## Why does a deep trap stay filled over a fixed distance λ inside the depletion edge?

I have a Schottky contact on uniformly doped n-type silicon with $N_D$ = 10¹⁵ cm⁻³ and a divacancy level at $E_c$ − 0.42 eV. I expected the level to lose its electrons right at the depletion edge, since the free electrons are gone from there on. Instead I find the change of occupancy placed deeper, at a distance from the edge given by either of two formulas:

$$\lambda=\sqrt{\frac{2\varepsilon\,(E_F-E_T)}{q^2N_D}},\qquad \lambda=L_D\sqrt{2\ln\frac{c_nN_D}{e_n}} .$$

How do these follow, why are they the same length, and why does the bias not appear? What is λ for my diode at 300 K?

---

## Answer

The depletion edge marks where the electron density falls below the donor density. The trap compares electron *capture* with electron *emission*, and these balance at a lower electron density. Reaching that density takes a definite band bending, hence a definite distance from the edge.

### Premises and conventions

The contact is at $x=0$, the depletion edge at $x=W$, and the neutral bulk at $x>W$. The elementary charge $q$ is positive, $\varepsilon$ is the full permittivity, and energies are electron energies.

1. The donors are uniform and fully ionized. The trap density is far below $N_D$, so trap charge is left out of the band bending.
2. The depletion approximation holds: the charge density is $qN_D$ for $0<x<W$ and zero beyond. The remaining free electrons are left out of the space charge but kept in the capture rate.
3. The electrons are non-degenerate, and their current in the depletion region is taken as zero. Their quasi-Fermi level therefore keeps its bulk value $E_F$ throughout that region, and any reverse bias appears as a step at the contact.
4. The trap has one level with two occupancies and exchanges electrons with the conduction band alone. Its capture coefficient $c_n$ (volume per time) and emission rate $e_n$ (per time) depend on temperature but not on field or bias.
5. $E_T$ is the Fermi energy at which the trap is half filled in equilibrium, so any degeneracy factor is contained in it. The level follows the conduction band edge rigidly.
6. The bias has been held long enough for the occupancy to be stationary.

In the formulas, $E_F-E_T$ is the value in the neutral bulk. I call it $\Delta$ and take $\Delta>0$, so the trap is more than half filled there.

### Step 1: band bending measured from the edge

Poisson's equation for the potential $\varphi$ in the depletion region is

$$\frac{d^2\varphi}{dx^2}=-\frac{qN_D}{\varepsilon}.$$

The field vanishes at the edge, and I set $\varphi(W)=0$. Integrating twice from the edge gives

$$\varphi(x)=-\frac{qN_D}{2\varepsilon}(W-x)^2 .$$

With $s=W-x$, the distance inward from the edge, the upward shift of the electron energies is

$$U(s)=-q\varphi=\frac{q^2N_D}{2\varepsilon}\,s^2. \tag{1}$$

Both the conduction band edge and the trap level rise by $U(s)$.

### Step 2: the trap's rate balance

The quasi-Fermi level is flat and the band edge has risen by $U$, so Boltzmann statistics give

$$n(s)=N_D\,e^{-U(s)/kT}. \tag{2}$$

Let $f$ be the fraction of traps holding the electron. Capture needs an empty trap and emission a filled one:

$$\frac{df}{dt}=c_n n\,(1-f)-e_n f .$$

Setting this to zero gives the stationary occupancy

$$f=\frac{1}{1+e_n/(c_n n)} . \tag{3}$$

The trap is half filled where $c_n n=e_n$. I define $s=\lambda$ as that place. Equation (2) then requires

$$U(\lambda)=kT\ln\frac{c_nN_D}{e_n}.$$

Inserting (1) and solving for the distance,

$$\boxed{\;\lambda=L_D\sqrt{2\ln\frac{c_nN_D}{e_n}}\;},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_D}} . \tag{4}$$

Here $L_D$ is the Debye length belonging to the donor density.

### Step 3: from rates to energies

The ratio $e_n/c_n$ is fixed by detailed balance. Consider equilibrium with the Fermi level placed at $E_T$. By premise 5, $f=1/2$, so (3) requires $e_n=c_n n_1$, where $n_1$ is the electron density in that situation:

$$n_1=N_c\,e^{-(E_c-E_T)/kT}.$$

$N_c$ is the effective density of states of the conduction band. Premise 4 lets the same ratio be used under bias. In the neutral bulk of the diode,

$$N_D=N_c\,e^{-(E_c-E_F)/kT}.$$

Dividing the two densities removes $N_c$ and $E_c$:

$$\frac{c_nN_D}{e_n}=\frac{N_D}{n_1}=e^{(E_F-E_T)/kT}=e^{\Delta/kT}. \tag{5}$$

The logarithm in (4) is therefore $\Delta/kT$. The $kT$ inside $L_D^2$ cancels against it:

$$\boxed{\;\lambda=\sqrt{\frac{2\varepsilon\,(E_F-E_T)}{q^2N_D}}\;} \tag{6}$$

The two formulas are one length. Equation (6) also says $U(\lambda)=\Delta$: the trap level has been lifted by just the amount that brings it to the quasi-Fermi level.

### Step 4: how sharp is the change?

Combining (1), (2), (3) and (5) gives the whole profile:

$$f(s)=\frac{1}{1+\exp\!\left(\dfrac{s^2-\lambda^2}{2L_D^2}\right)} . \tag{7}$$

Its slope at the crossing is $-\lambda/(4L_D^2)$. Occupancies of 9/10 and 1/10 correspond to an exponential of 1/9 and 9, so they lie at

$$s_{9/10}=\sqrt{\lambda^2-2L_D^2\ln 9},\qquad s_{1/10}=\sqrt{\lambda^2+2L_D^2\ln 9}. \tag{8}$$

Both points lie in the depletion region if $c_nN_D/e_n>9$ and $s_{1/10}<W$.

For counting electrons when the trap density is uniform in depth, the smooth profile can be replaced by a layer of completely filled traps with the same number per area. Its thickness is

$$\lambda_{\rm eff}=\int_0^W f(s)\,ds . \tag{9}$$

So two lengths should be kept apart: λ locates the crossing relative to the edge, while $s_{1/10}-s_{9/10}$ measures how gradual the crossing is.

### Step 5: why the bias drops out

Let $V_{bi}$ be the built-in potential and $V_R\ge 0$ the reverse bias. The total band bending is $U(W)=q(V_{bi}+V_R)$, so (1) gives

$$W=\sqrt{\frac{2\varepsilon\,(V_{bi}+V_R)}{qN_D}} .$$

This width grows with bias. Equation (6), however, contains the bulk quantities $N_D$, $\varepsilon$ and $\Delta$, and none of them changes with $V_R$. Near the edge, the parabola (1) keeps its shape and moves with the edge. The crossing moves with it:

$$x_T=W-\lambda .$$

The crossing exists inside the depletion region if the total band bending exceeds $\Delta$:

$$q(V_{bi}+V_R)>\Delta .$$

If the reverse bias is raised and the edge moves from $W_1$ to $W_2$, the crossing moves from $W_1-\lambda$ to $W_2-\lambda$. The slab in which $f$ passes from above to below one half has thickness $W_2-W_1$, but it lies closer to the contact by λ than the slab newly depleted of free electrons.

What does depend on bias is the *fraction* of the depletion region taken up by λ. Dividing (6) by the expression for $W$,

$$\frac{\lambda}{W}=\sqrt{\frac{\Delta}{q(V_{bi}+V_R)}} ,$$

which falls as the reverse bias grows.

### Your diode

I use your doping, temperature and level, reading 0.42 eV as $E_c-E_T$ in the sense of premise 5. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The remaining inputs are assumed model parameters: $N_c$ = 3 × 10¹⁹ cm⁻³, $c_n$ = 10⁻⁸ cm³/s, $V_{bi}$ = 0.6 V, and a reverse bias of either zero or 5 V. The results below are those of this model diode.

**Energy route.** The bulk Fermi level lies

$$E_c-E_F=kT\ln\frac{N_c}{N_D}$$

below the band edge, which is 0.267 eV. Subtracting this from 0.42 eV leaves $\Delta$ = 0.153 eV. Equation (6) then gives

**λ = 446 nm.**

**Rate route.** Detailed balance gives $e_n=c_nN_c e^{-(E_c-E_T)/kT}$ = 2.64 × 10⁴ s⁻¹, while the bulk capture rate is $c_nN_D$ = 1.00 × 10⁷ s⁻¹. Their ratio is 379. With $L_D$ = 129 nm, equation (4) gives λ = 446 nm, the same length. The assumed $c_n$ cancels in the ratio, whereas the assumed $N_c$ enters through $\Delta$.

**Sharpness.** The occupancy is 9/10 at 354 nm from the edge and 1/10 at 521 nm, so this part of the change spans 168 nm. At zero bias, the equivalent filled layer (9) is 439 nm thick, slightly less than λ.

The trap occupancy $f$ and the free-electron density $n/N_D$ are plotted against the distance $s$ inward from the edge, for $N_D$ = 10¹⁵ cm⁻³, $N_c$ = 3 × 10¹⁹ cm⁻³, a level at $E_c$ − 0.42 eV and 300 K. The electron density falls well before the occupancy does: at $s=\lambda$ it is close to zero on this scale, while the trap is still half filled.

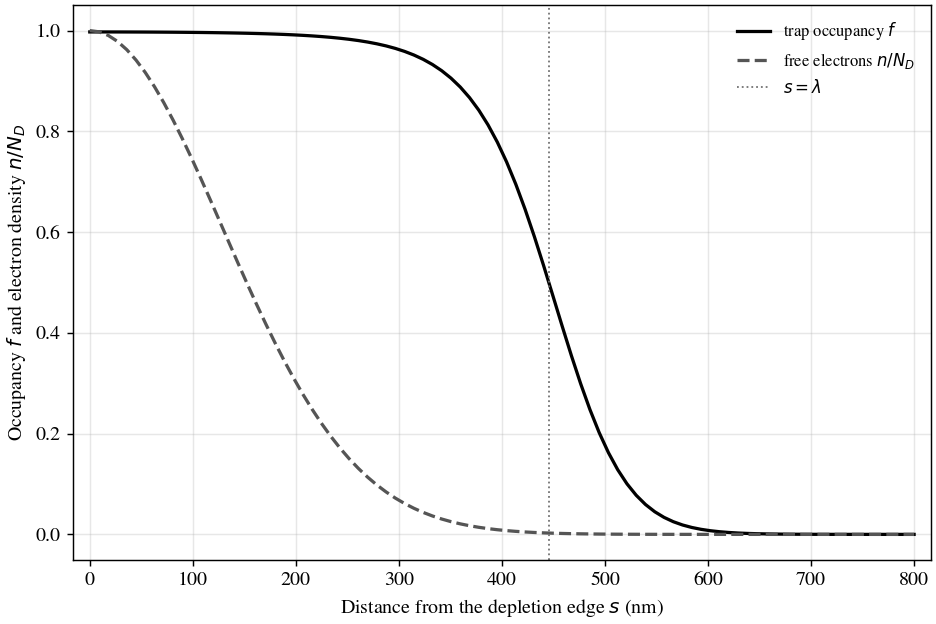

**Bias.** The positions, measured from the contact except for λ, are:

| Reverse bias (V) | $W$ (nm) | $x_T=W-\lambda$ (nm) | λ (nm) | $\lambda/W$ |
|---|---|---|---|---|
| 0 | 881 | 435 | 446 | 0.506 |
| 5 | 2690 | 2250 | 446 | 0.166 |

The edge and the crossing both move away from the contact by 1810 nm, and the distance between them stays at 446 nm.